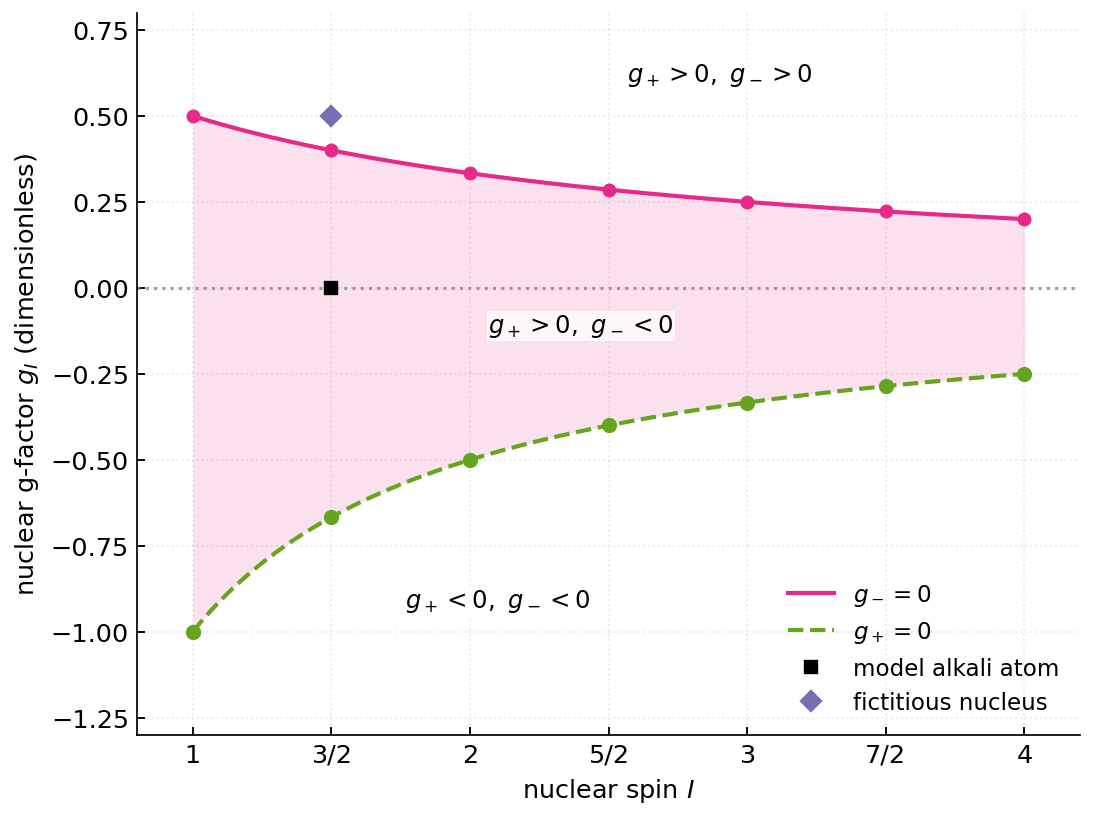

**Signs of the hyperfine g-factors.** In an atom with one $s$ electron outside closed shells, the electron spin $J=1/2$ and the nuclear spin $I\ge 1$ combine into two levels, $F=I+1/2$ and $F=I-1/2$. A weak magnetic field shifts their sublevels in proportion to $g_+m$ and $g_-m$, where $m$ is the component of $F$ along the field. The map shows the signs of $g_+$ and $g_-$, calculated to first order in the field with an electronic g-factor $g_J=2$. In the convention used, a negative nuclear g-factor $g_I$ means a nuclear moment parallel to the nuclear spin. Only the marked points are possible spins; the curves guide the eye.

On the dashed green boundary, the height of each point multiplied by its $I$ gives the same number throughout. The reason lies in the sublevel of largest $m$ in the upper level, where both spins point fully along the field. The electron contributes $g_J/2=1$ to the shift and the nucleus $g_I I$, so the linear shift vanishes when

$$g_I=-\frac{1}{I}.$$

In the lower level the electron spin points, on average, against $F$. Per unit of $m$, its mean component is $-1/(2I+1)$. The two components must add to $m$, so the nuclear one is $(2I+2)/(2I+1)$, more than the whole. Cancellation now needs a positive $g_I$:

$$g_I=\frac{1}{I+1}.$$

The magenta boundary is therefore the green one reflected in the zero line and moved one unit of spin to the left. This can be checked by comparing magenta at $I=1$ with green at $I=2$.

Between the boundaries, the angular momenta of the two levels precess about the field in opposite senses; outside, in the same sense. The diamond, a fictitious nucleus, lies outside. Slid left to the next allowed spin at constant height, it meets a boundary, and one of the two levels loses its linear splitting. In real alkali atoms $|g_I|$ is of order $5\times10^{-4}$ or smaller, because nuclear moments are small compared with the electron's. On this scale they all lie, like the black square, practically on the zero line, and their two ground levels precess in opposite senses.

**Use beyond the plotted range.** Consider two fictitious nuclei with $I=5$, one with $g_I=+0.18$ and the other with $g_I=-0.18$. The boundaries are at $1/6\approx0.167$ and $-1/5=-0.200$. The first nucleus lies above the band, so both levels precess in the same sense; the second lies inside it, so they precess in opposite senses. Here the direction of the nuclear moment, with its size unchanged, decides the outcome.